# Absolute concentration robustness and carrier clamping in a laser model

In diode-laser rate equations with constant coefficients, linear gain and no spontaneous emission into the mode, the carrier density in the lasing steady state does not depend on the pump current. This follows from the Shinar–Feinberg theorem on mass-action networks. This page proves the theorem in two ways, the second of which also gives a formula for the fixed value, and applies theorem and formula to a model GaAs laser.

## Conventions

A network has $n$ complexes with composition vectors $y_1,\dots,y_n$, the columns of a matrix $Y$. The reaction $l\to j$ has rate constant $k_{l\to j}>0$ and mass-action rate $k_{l\to j}\psi_l$, with $\psi_l=c^{y_l}=\prod_S c_S^{y_{Sl}}$. In the general part, concentrations are divided by a fixed reference concentration, so all rate constants have the unit 1/time. Then

$$\dot c = Y A\,\psi(c),\qquad A_{jl}=k_{l\to j}\ (j\neq l),\qquad A_{ll}=-\sum_{j\ne l}k_{l\to j}.$$

- **Linkage classes** are the $\ell$ connected pieces of the reaction graph, with arrow directions ignored.
- **Terminal complexes:** complexes that can reach each other along arrows form a strong class (a single complex can be one). A class that no reaction leaves is terminal, and so are its complexes. No reaction leads from a terminal to a non-terminal complex. Since the graph is finite, a path leads from every complex to a terminal one.
- **Deficiency** is $\delta=n-\ell-s$, where $s$ is the dimension of the span of the reaction vectors $y_j-y_l$.

Let $Q$ be the span of the vectors $e_j-e_l$ over all reactions $l\to j$. Then $\dim Q=n-\ell$, the image $YQ$ has dimension $s$, and every $A\psi$ lies in $Q$. Hence

$$D=\ker Y\cap Q,\qquad \dim D=(n-\ell)-s=\delta .$$

$D$ depends on the graph and the compositions, not on the rate constants.

## The result

Let $\delta=1$, and let $i$ and $j$ be non-terminal complexes with $y_i-y_j=m\,e_S$, $m\neq0$. If a positive steady state exists, then:

1. $c_S$ has the same value in all positive steady states.
2. This value stays the same when the rate constants of reactions that leave terminal complexes are changed to other positive values, provided a positive steady state still exists.

## Derivation 1: comparing two steady states

Take two positive steady states, $c$ and $c^*$, with monomial vectors $\psi$ and $\psi^*$. They may belong to the same system or to two systems, with matrices $A$ and $A^*$, that differ in the constants of part 2.

**Step 1: block form.** List the non-terminal complexes first. No reaction runs from terminal to non-terminal complexes, so

$$A=\begin{pmatrix}B&0\\ C&E\end{pmatrix},\qquad A^*=\begin{pmatrix}B&0\\ C&E^*\end{pmatrix}.$$

**Step 2: $B$ is invertible.** Suppose $u^TB=0$, and set $u_j=0$ on terminal complexes. For each non-terminal $l$ this reads

$$\sum_j k_{l\to j}(u_j-u_l)=0,$$

so $u_l$ is a weighted mean of the values at its successors. If $u$ takes its maximum over the non-terminal complexes at $l$ and that maximum is positive, all successors of $l$ share it. Following a path to a terminal complex, where $u=0$, gives a contradiction. The same argument for $-u$ excludes a negative minimum. Thus $u=0$.

**Step 3: one dimension.** At the steady states $YA\psi=0$ and $YA^*\psi^*=0$, so $A\psi$ and $A^*\psi^*$ lie in $D$. The non-terminal part of $A^*\psi^*$ is $B\psi^*_N$, which is nonzero because $B$ is invertible and $\psi^*_N$ is positive. Since $\dim D=1$, there is a number $\lambda$ with

$$A\psi=\lambda A^*\psi^* .$$

The non-terminal rows give $B(\psi_N-\lambda\psi_N^*)=0$, hence $\psi_N=\lambda\psi^*_N$, with $\lambda>0$.

**Step 4: ratio.** Dividing the entries $i$ and $j$ removes $\lambda$:

$$c_S^{\,m}=\frac{\psi_i}{\psi_j}=\frac{\psi_i^*}{\psi_j^*}=(c_S^*)^m .$$

Both concentrations are positive and $m\ne0$, so $c_S=c_S^*$. This proves both parts.

## Derivation 2: a combination of balances from residence times

This route constructs a linear combination of the species balances that contains the two monomials $\psi_i$ and $\psi_j$ alone.

**Step 1: residence times.** Let a walker jump between complexes, from $l$ to $j$ at rate $k_{l\to j}$, and stop it at the first terminal complex. Let $\tau^{(i)}_l$ be the mean time it spends at $i$ when it starts at $l$. A terminal complex can be reached from every start, so the theorem on finite absorbing Markov chains makes these times finite. They vanish for terminal $l$. Conditioning on the first jump gives

$$\sum_{r}k_{l\to r}\left(\tau^{(i)}_r-\tau^{(i)}_l\right)=-\delta_{li},\qquad\text{that is}\qquad A^T\tau^{(i)}=-e_i .$$

For terminal $l$ both sides vanish, because all successors are terminal.

**Step 2: one condition, two coefficients.** Let $h$ span $D$. Choose $(a,b)\neq(0,0)$ such that

$$z=a\,\tau^{(i)}-b\,\tau^{(j)},\qquad z\cdot h=0 .$$

This is one linear equation for two unknowns, so such a pair exists.

**Step 3: back to species.** The orthogonal complement of $\ker Y\cap Q$ is the sum of the complements of $\ker Y$ and $Q$. The first is the image of $Y^T$; the second consists of vectors constant on each linkage class. Therefore $z=Y^Tw+v$ with $v$ constant on linkage classes, and $A^Tv=0$. For every concentration vector $c$, steady or not,

$$w\cdot\dot c=(A^TY^Tw)\cdot\psi=(A^Tz)\cdot\psi=b\,\psi_j-a\,\psi_i .$$

**Step 4: the value.** At a positive steady state $a\psi_i=b\psi_j$. Since the monomials are positive and $(a,b)\ne(0,0)$, neither coefficient vanishes. The products $\tau^{(i)}\cdot h$ and $\tau^{(j)}\cdot h$ cannot both vanish, since then $(a,b)=(1,0)$ would be allowed and would force $\psi_i=0$. With $a\,\tau^{(i)}\cdot h=b\,\tau^{(j)}\cdot h$, neither vanishes, and

$$\boxed{\,c_S^{\,m}=\frac{b}{a}=\frac{\tau^{(i)}\cdot h}{\tau^{(j)}\cdot h}\,}$$

The vector $h$ contains no rate constants. The residence times contain those of reactions leaving non-terminal complexes, because the walker stops at a terminal one. Both parts of the result follow.

## What each route assumes

Both routes assume mass-action kinetics, $\delta=1$, two non-terminal complexes that differ in $S$ alone, and positive concentrations at steady state.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Object studied | a pair of positive steady states | the balances at arbitrary $c$ |
| Main tool | invertibility of $B$ from a maximum principle | finite mean residence times of an absorbing chain |
| Use of $\delta=1$ | two vectors in $D$ are proportional | one condition on two coefficients |
| Use of a positive steady state | reference state $c^*$ | shows that $a$ and $b$ are nonzero |
| Output | equality of two values of $c_S$ | the value of $c_S^{\,m}$ |

Neither route assumes that a steady state is stable.

## A small example

For $A+B\xrightarrow{k_1}2B$ and $B\xrightarrow{k_2}A$, there are four complexes, two linkage classes and one independent reaction vector, so $\delta=4-2-1=1$. The complexes $A+B$ and $B$ are non-terminal and differ in $A$. In the order $(A+B,\,2B,\,B,\,A)$, $h=(1,-1,1,-1)$, and the residence times at $A+B$ and $B$ are $1/k_1$ and $1/k_2$. Hence

$$c_A=\frac{k_2}{k_1},\qquad c_B=T-\frac{k_2}{k_1},$$

where $T=c_A+c_B$ is conserved. The positive steady state exists if and only if $T>k_2/k_1$. The state $c_B=0$, $c_A=T$ is also steady, but it is not positive.

## The laser network

Let X be an electron–hole pair and P a photon in one cavity mode, with densities $n_X$ and $p$. Both are numbers divided by the active volume $V$. The model has constant coefficients, linear gain $G(n_X-n_{tr})$ and, at first, no spontaneous emission into the mode:

| Process | Reaction | Rate |
|---|---|---|
| stimulated emission | X + P → 2P | $G n_Xp$ |
| absorption by the active layer | P → X | $G n_{tr}\,p$ |
| cavity loss | P → 0 | $\kappa p$ |
| pumping | 0 → X | $J$ |
| recombination | X → 0 | $\gamma n_X$ |

The five complexes form the linkage classes {X+P, 2P} and {P, X, 0}, and $s=2$, so $\delta=5-2-2=1$. The complexes 2P, X and 0 are terminal; X+P and P are not, and they differ in X. In the order (X+P, 2P, P, X, 0), $h=(1,-1,1,-1,0)$. The residence times at X+P and P are $1/G$ and $1/(Gn_{tr}+\kappa)$. The boxed formula gives

$$n_{th}=n_{tr}+\frac{\kappa}{G}.$$

Here $w$ selects the photon balance, $\dot p=G(n_X-n_{th})p$. The carrier balance then fixes

$$p=\frac{J-\gamma n_{th}}{\kappa},$$

which is positive if and only if $J>\gamma n_{th}$. Pumping and recombination leave terminal complexes, so by part 2 neither $J$ nor $\gamma$ enters $n_{th}$. Part 2 is the part needed here, because a change of pump changes a rate constant.

**Numbers.** Assumed model parameters are $G=$ 10⁻⁶ cm³/s, $n_{tr}=$ 10¹⁸ cm⁻³, $\kappa=$ 5 × 10¹¹ s⁻¹, $\gamma=$ 5 × 10⁸ s⁻¹ and $V=$ 60 µm³. Each injected electron is assumed to supply one pair, so $J=I/(qV)$, with $q$ the elementary charge. The photon energy is set equal to the GaAs gap, 1.42 eV at 300 K (compiled value, Wing 2021). The threshold current is $I_{th}=qV\gamma n_{th}=$ 7.21 mA. The power leaving the mode is the photon energy times $\kappa pV$.

| $I$ (mA) | $n_X$ (cm⁻³) | $p$ (cm⁻³) | Power leaving the mode (mW) |
|---|---|---|---|
| 5 | 1.04 × 10¹⁸ | 0 | 0 |
| 10 | 1.50 × 10¹⁸ | 5.81 × 10¹⁴ | 3.96 |
| 20 | 1.50 × 10¹⁸ | 2.66 × 10¹⁵ | 18.2 |
| 40 | 1.50 × 10¹⁸ | 6.82 × 10¹⁵ | 46.6 |

The first row lies below threshold, where $p=0$ and $n_X=J/\gamma$. That dark state is steady above threshold too, but there a small photon density grows at the rate $G(J/\gamma-n_{th})>0$.

Does the clamped carrier density move when recombination or cavity loss becomes faster? The plot shows $n_X$ against current, in the dark state below threshold and the lasing state above it, for the model parameters and with either $\gamma$ or $\kappa$ doubled, while $G$, $n_{tr}$ and $V$ stay fixed. Doubling $\gamma$ moves the threshold to a higher current but leaves the plateau where it was, whereas doubling $\kappa$ raises the plateau itself.

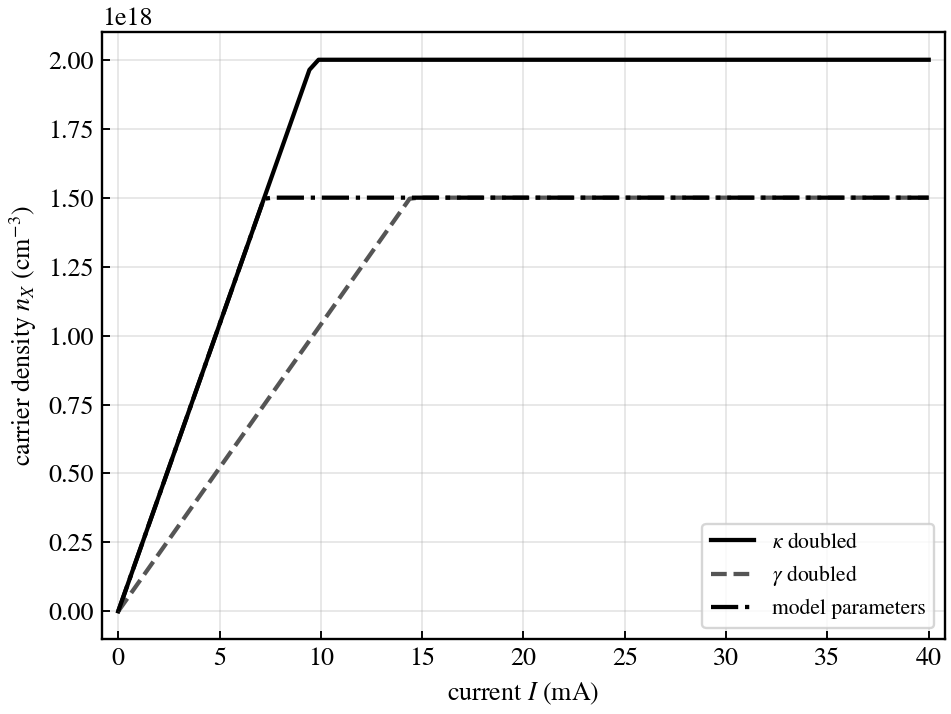

## Why "non-terminal" is needed

Let a fraction $\beta$ of the recombination events, $0<\beta<1$, emit into the mode. This adds X → P with constant $\beta\gamma$ and leaves $(1-\beta)\gamma$ for X → 0. The deficiency is still one, but P, X and 0 now reach each other, so P has become terminal and the theorem does not apply. The steady-state conditions are

$$G(n_{th}-n_X)\,p=\beta\gamma n_X,\qquad \kappa p=J-(1-\beta)\gamma n_X .$$

The first gives $n_X<n_{th}$ for every positive steady state. It also fixes $p$ once $n_X$ is known, and the second then fixes $J$. Two different pump rates therefore cannot share the same $n_X$: the strict clamp is lost.

For an assumed $\beta=$ 10⁻⁴, the shortfall $n_{th}-n_X$ is 1.29 × 10¹⁴ cm⁻³ at 10 mA and 1.10 × 10¹³ cm⁻³ at 40 mA. In this model the carrier density thus moves closer to $n_{th}$ between these two currents, while staying below it.